\section{Disproportionation of ethyl ligands through adsorbed hydrogen}

Two ethyl ligands on a metal surface can leave as one molecule of ethene and one of ethane. When the first ligand decomposes slowly and its hydrogen atom is taken up by the second, the loss of ethyl is first order, with twice the rate constant of the slow step. This section derives that factor of two and the product ratio from the rate equations, and bounds the error of the quasi-steady argument by an exact solution.

\subsection{Premises and conventions}

Diethylzinc has been dosed on Pd(111), the dose has ended, and both Zn--C bonds have broken before $t=0$. The zinc atoms stay on the surface and take no part in what follows. All amounts are counted per surface Pd atom: $A$ is the coverage of ethyl, $H$ that of adsorbed hydrogen, and $X$ and $Y$ are the amounts of ethene and ethane released since $t=0$. If $Z$ is the coverage of zinc delivered by the dose, the initial values are
\begin{equation}
A(0)=A_0=2Z,\qquad H(0)=X(0)=Y(0)=0 .
\end{equation}

Two reactions take place, where (a) marks an adsorbed species and (g) a gas:
\begin{align}
\mathrm{C_2H_5(a)} &\longrightarrow \mathrm{C_2H_4(g)}+\mathrm{H(a)}, & r_1&=k_1A, \\
\mathrm{C_2H_5(a)}+\mathrm{H(a)} &\longrightarrow \mathrm{C_2H_6(g)}, & r_2&=k_2AH .
\end{align}
The first is $\beta$-hydride elimination, the second reductive elimination. The rates $r_1$ and $r_2$ count reaction events per surface Pd atom and unit time. Since coverages are pure numbers, $k_1$ and $k_2$ both have the unit of inverse time. The premises behind these rate laws are:
\begin{enumerate}
\item The adsorbed species are randomly mixed, so that the rate of encounter is proportional to $AH$.
\item The temperature is fixed, and $k_1$ and $k_2$ do not depend on coverage.
\item Both products leave at once and do not return.
\item Hydrogen has no source but the first reaction and no sink but the second. Desorption as $\mathrm{H_2}$ and passage into the metal are thereby excluded.
\item Ethyl has no sink but these two reactions.
\end{enumerate}

\subsection{Rate equations and balances}

Each event of either reaction removes one ethyl. The first reaction makes one hydrogen atom and the second consumes one. Hence
\begin{align}
\frac{dA}{dt}&=-k_1A-k_2AH, \label{eq:A}\\
\frac{dH}{dt}&=k_1A-k_2AH, \label{eq:H}\\
\frac{dX}{dt}&=k_1A,\qquad \frac{dY}{dt}=k_2AH. \label{eq:XY}
\end{align}

Adding the equations for $A$, $X$ and $Y$ gives zero, which is the conservation of carbon. Subtracting the equation for $Y$ from that for $X$ gives the right-hand side of \eqref{eq:H}. With the initial values, integration yields
\begin{equation}
A+X+Y=A_0,\qquad X-Y=H. \label{eq:balance}
\end{equation}
The second relation says that the excess of ethene over ethane equals the hydrogen still on the surface. Solving the pair for the two products gives
\begin{equation}
X=\frac{A_0-A+H}{2},\qquad Y=\frac{A_0-A-H}{2}. \label{eq:yields}
\end{equation}

\subsection{The quasi-steady result}

In the quasi-steady approximation the production and removal of hydrogen cancel, so that $dH/dt$ is set to zero in \eqref{eq:H}. For $A>0$ the common factor $A$ drops out, and
\begin{equation}
H=h,\qquad h\equiv\frac{k_1}{k_2}. \label{eq:h}
\end{equation}
The stationary hydrogen coverage is independent of the ethyl coverage, because ethyl is both the source of hydrogen and the partner in its removal. Inserting $H=h$ in the rate of reductive elimination gives $r_2=k_2Ah=k_1A=r_1$. Equations \eqref{eq:A} and \eqref{eq:XY} then become
\begin{equation}
\boxed{\;-\frac{dA}{dt}=2k_1A,\qquad \frac{dX}{dt}:\frac{dY}{dt}=1:1\;} \label{eq:main}
\end{equation}
For every ethyl that eliminates, a second one is hydrogenated. The sum of the two reactions is
\begin{equation}
2\,\mathrm{C_2H_5(a)}\longrightarrow \mathrm{C_2H_4(g)}+\mathrm{C_2H_6(g)} .
\end{equation}
The constant $k_2$ has disappeared from the rate law. It sets the hydrogen coverage, and a larger $k_2$ is compensated by a smaller $h$.

\subsection{Exact solution}

The approximation can be tested without further assumptions, because both terms of \eqref{eq:H} contain the factor $A$. Introduce the dimensionless variable
\begin{equation}
s(t)=k_2\int_0^t A(t')\,dt',\qquad ds=k_2A\,dt. \label{eq:s}
\end{equation}
As long as $A>0$, $s$ increases with time and may replace it as the independent variable. Dividing \eqref{eq:H} by $k_2A$ gives a linear equation with constant coefficients,
\begin{equation}
\frac{dH}{ds}=h-H,\qquad\text{so that}\qquad H=h\left(1-e^{-s}\right). \label{eq:Hs}
\end{equation}
Dividing \eqref{eq:A} by $k_2A$ and inserting this solution gives
\begin{equation}
\frac{dA}{ds}=-(h+H)=-h\left(2-e^{-s}\right). \label{eq:dAds}
\end{equation}
Integration from $s=0$, where $A=A_0$, yields
\begin{equation}
A=A_0-2hs+h\left(1-e^{-s}\right). \label{eq:As}
\end{equation}

Returning to time by $dA/dt=k_2A\,dA/ds$ and using $k_2h=k_1$, one finds
\begin{equation}
-\frac{dA}{dt}=k_1A\left(2-e^{-s}\right),\qquad
\frac{dY/dt}{dX/dt}=\frac{H}{h}=1-e^{-s}. \label{eq:exact}
\end{equation}
The factor in front of $k_1A$ starts at 1, when the surface holds no hydrogen, and rises towards 2. The ratio of ethane to ethene starts at 0 and rises towards 1. Both deviations from the quasi-steady result are the same exponential $e^{-s}$.

\subsection{When the factor of two is reached}

The slope in \eqref{eq:dAds} lies between $-2h$ and $-h$. Therefore $A$ falls steadily with $s$ and reaches zero at one finite value $s_f$. Define
\begin{equation}
\varepsilon\equiv\frac{h}{A_0}=\frac{k_1}{k_2A_0}. \label{eq:eps}
\end{equation}
Setting $A=0$ in \eqref{eq:As} and dividing by $h$ gives
\begin{equation}
2s_f=\frac1\varepsilon+1-e^{-s_f}. \label{eq:sf}
\end{equation}
The time needed to reach $s_f$ is infinite. Since the slope has magnitude at most $2h$, one has $A\le 2h(s_f-s)$, and the integral $t=\int ds/(k_2A)$ diverges logarithmically at its upper end. The range $0\le s<s_f$ thus covers all times $t\ge0$.

Now consider the moment when a fraction $q<1$ of the ethyl is left, $A=qA_0$. Equation \eqref{eq:As} gives
\begin{equation}
2s=\frac{1-q}{\varepsilon}+1-e^{-s}>\frac{1-q}{\varepsilon},
\qquad
e^{-s}<\exp\!\left(-\frac{1-q}{2\varepsilon}\right). \label{eq:bound}
\end{equation}
For any fixed conversion $1-q>0$, the deviation from the factor of two vanishes as $\varepsilon\to0$. This gives the word ``slow'' its meaning: $\beta$-hydride elimination is slow if $k_1\ll k_2A_0$. The bound tightens as $q$ decreases, so the factor of two, once established, persists to the end of the reaction. The relaxation rate of hydrogen, $k_2A$, does fall as ethyl is used up, but the stationary value $h$ does not move, and there is nothing left to follow.

$\varepsilon$ runs along the horizontal axis of the figure, which shows the exact loss factor $2-e^{-s}$ at the moments when the fractions $q=3/4$, $1/2$ and $1/4$ of the ethyl are left. Each curve lies close to the quasi-steady value 2 at small $\varepsilon$ and falls towards 1 at large $\varepsilon$. The smaller $q$ is, the larger the $\varepsilon$ up to which the factor of two holds.

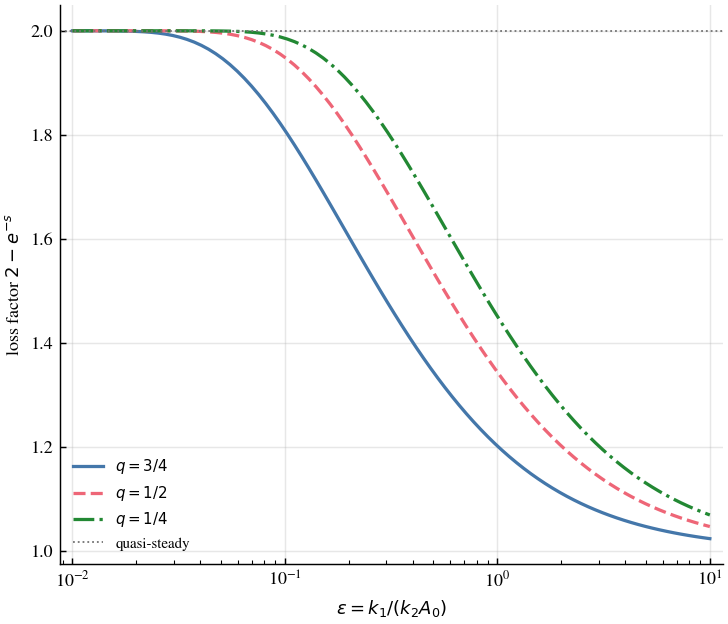

The start-up consumes some ethyl. The factor has the value $2-\delta$, with $0<\delta<1$, when $e^{-s}=\delta$. If this value of $s$ is below $s_f$, the fraction of ethyl consumed by then follows from \eqref{eq:As}:
\begin{equation}
1-\frac{A}{A_0}=\varepsilon\left(2\ln\frac1\delta-1+\delta\right). \label{eq:startup}
\end{equation}

\subsection{Decay in time and total yields}

Dividing the first part of \eqref{eq:exact} by $A$ and integrating over time gives
\begin{equation}
\ln\frac{A}{A_0}=-2k_1t+k_1\int_0^t e^{-s(t')}\,dt'. \label{eq:log}
\end{equation}
The last term is positive for $t>0$. With $dt'=ds'/(k_2A)$ it equals $\int_0^s (h/A)\,e^{-s'}ds'$. While $A\ge qA_0$, the factor $h/A$ is at most $\varepsilon/q$, and the remaining integral of $e^{-s'}$ is less than 1. Therefore
\begin{equation}
A_0e^{-2k_1t}\le A< A_0e^{-2k_1t}\,e^{\varepsilon/q}\qquad (A\ge qA_0). \label{eq:timebound}
\end{equation}
For fixed $q$ and $\varepsilon\to0$ the two bounds coincide, and the exponential decay with constant $2k_1$ follows. Setting $A=qA_0$ in \eqref{eq:timebound} also encloses the time $t_q$ at which the fraction $q$ is left:
\begin{equation}
\ln\frac1q\le 2k_1t_q<\ln\frac1q+\frac{\varepsilon}{q}. \label{eq:tq}
\end{equation}

The total yields follow from \eqref{eq:yields} with $A=0$. Let $g=1-e^{-s_f}$, so that the hydrogen left at the end is $hg$. Then
\begin{equation}
X_\infty=\frac{A_0}{2}(1+\varepsilon g),\qquad
Y_\infty=\frac{A_0}{2}(1-\varepsilon g),\qquad
\frac{X_\infty}{Y_\infty}=\frac{1+\varepsilon g}{1-\varepsilon g}. \label{eq:final}
\end{equation}
Since $0<g<1$, the total ratio exceeds 1 and tends to 1 as $\varepsilon\to0$. The excess of ethene is the hydrogen stranded on the surface when no ethyl is left to remove it. Because $A_0=2Z$, each diethylzinc molecule releases $1+\varepsilon g$ molecules of ethene and $1-\varepsilon g$ of ethane on average.

\subsection{Role of the hydrogen premises}

Suppose first that the surface carries hydrogen $H_0$ at $t=0$. Equation $dH/ds=h-H$ still holds, and its solution is
\begin{equation}
H=h+(H_0-h)e^{-s}. \label{eq:H0}
\end{equation}
The loss factor $1+H/h$ becomes $2+(H_0/h-1)e^{-s}$. It approaches 2 from below if $H_0<h$ and from above if $H_0>h$. The stationary value therefore attracts the hydrogen coverage from either side.

Suppose next that premise 4 is relaxed and hydrogen also desorbs by $2\,\mathrm{H(a)}\to\mathrm{H_2(g)}$, with $r_3$ events per surface Pd atom and unit time. The quasi-steady condition is now $r_1=r_2+2r_3$. Let $\varphi=r_2/r_1$ be the fraction of the hydrogen that is taken up by ethyl. Then
\begin{equation}
-\frac{dA}{dt}=r_1+r_2=(1+\varphi)k_1A,\qquad
\frac{dX}{dt}:\frac{dY}{dt}=1:\varphi . \label{eq:phi}
\end{equation}
The factor of two and the ratio $1:1$ are thus one statement, $\varphi=1$. If all hydrogen desorbs, $\varphi=0$, the factor is 1 and no ethane forms.

\subsection{Consequence for the barrier}

Let the slow step obey $k_1=\nu\exp(-E_1/k_BT)$, with $\nu$ and $E_1$ independent of temperature. The constant of ethyl loss is $k_{\mathrm{loss}}=2k_1$. Its logarithm differs from $\ln k_1$ by the constant $\ln2$, so the slope of an Arrhenius plot still gives $E_1$. If instead a barrier $E'$ is calculated from $k_{\mathrm{loss}}$ at a single temperature with the same $\nu$, and the factor of two is overlooked, the result is
\begin{equation}
E'=k_BT\ln\frac{\nu}{2k_1}=E_1-k_BT\ln2. \label{eq:Eapp}
\end{equation}
The barrier comes out too low by $k_BT\ln2$.

\subsection{Numerical illustration: diethylzinc on Pd(111)}

Take a surface at 300 K with a zinc coverage $Z$ of 0.1, hence an initial ethyl coverage $A_0$ of 0.20. Both rate constants are given Arrhenius form with an assumed common prefactor $\nu$ of 10¹³ s$^{-1}$. The assumed barriers are 0.85 eV for $\beta$-hydride elimination and 0.70 eV for reductive elimination. The numbers that follow are those of this model and are not measured properties of the Pd(111) surface.

The rate constants are $k_1={}$0.0526 s$^{-1}$ and $k_2={}$17.4 s$^{-1}$. The stationary hydrogen coverage \eqref{eq:h} is 0.00302, and the parameter \eqref{eq:eps} is $\varepsilon={}$0.0151. Hydrogen initially relaxes in a time $1/(k_2A_0)$ of 0.287 s, while ethyl decays in a time $1/(2k_1)$ of 9.51 s.

By \eqref{eq:startup} with $\delta={}$0.1, the loss factor reaches 1.9 when 5.60 per cent of the ethyl has been consumed. The exact time at which half the ethyl is left, from \eqref{eq:s} and \eqref{eq:As}, is 6.74 s. The quasi-steady law gives $\ln2/(2k_1)={}$6.59 s. With the factor of two left out, the estimate $\ln2/k_1$ would be 13.2 s.

At the end of the reaction each diethylzinc molecule has released on average 1.015 molecules of ethene and 0.985 of ethane, a ratio of 1.031. A barrier calculated from the quasi-steady loss constant without the factor of two would be too low by 17.9 meV.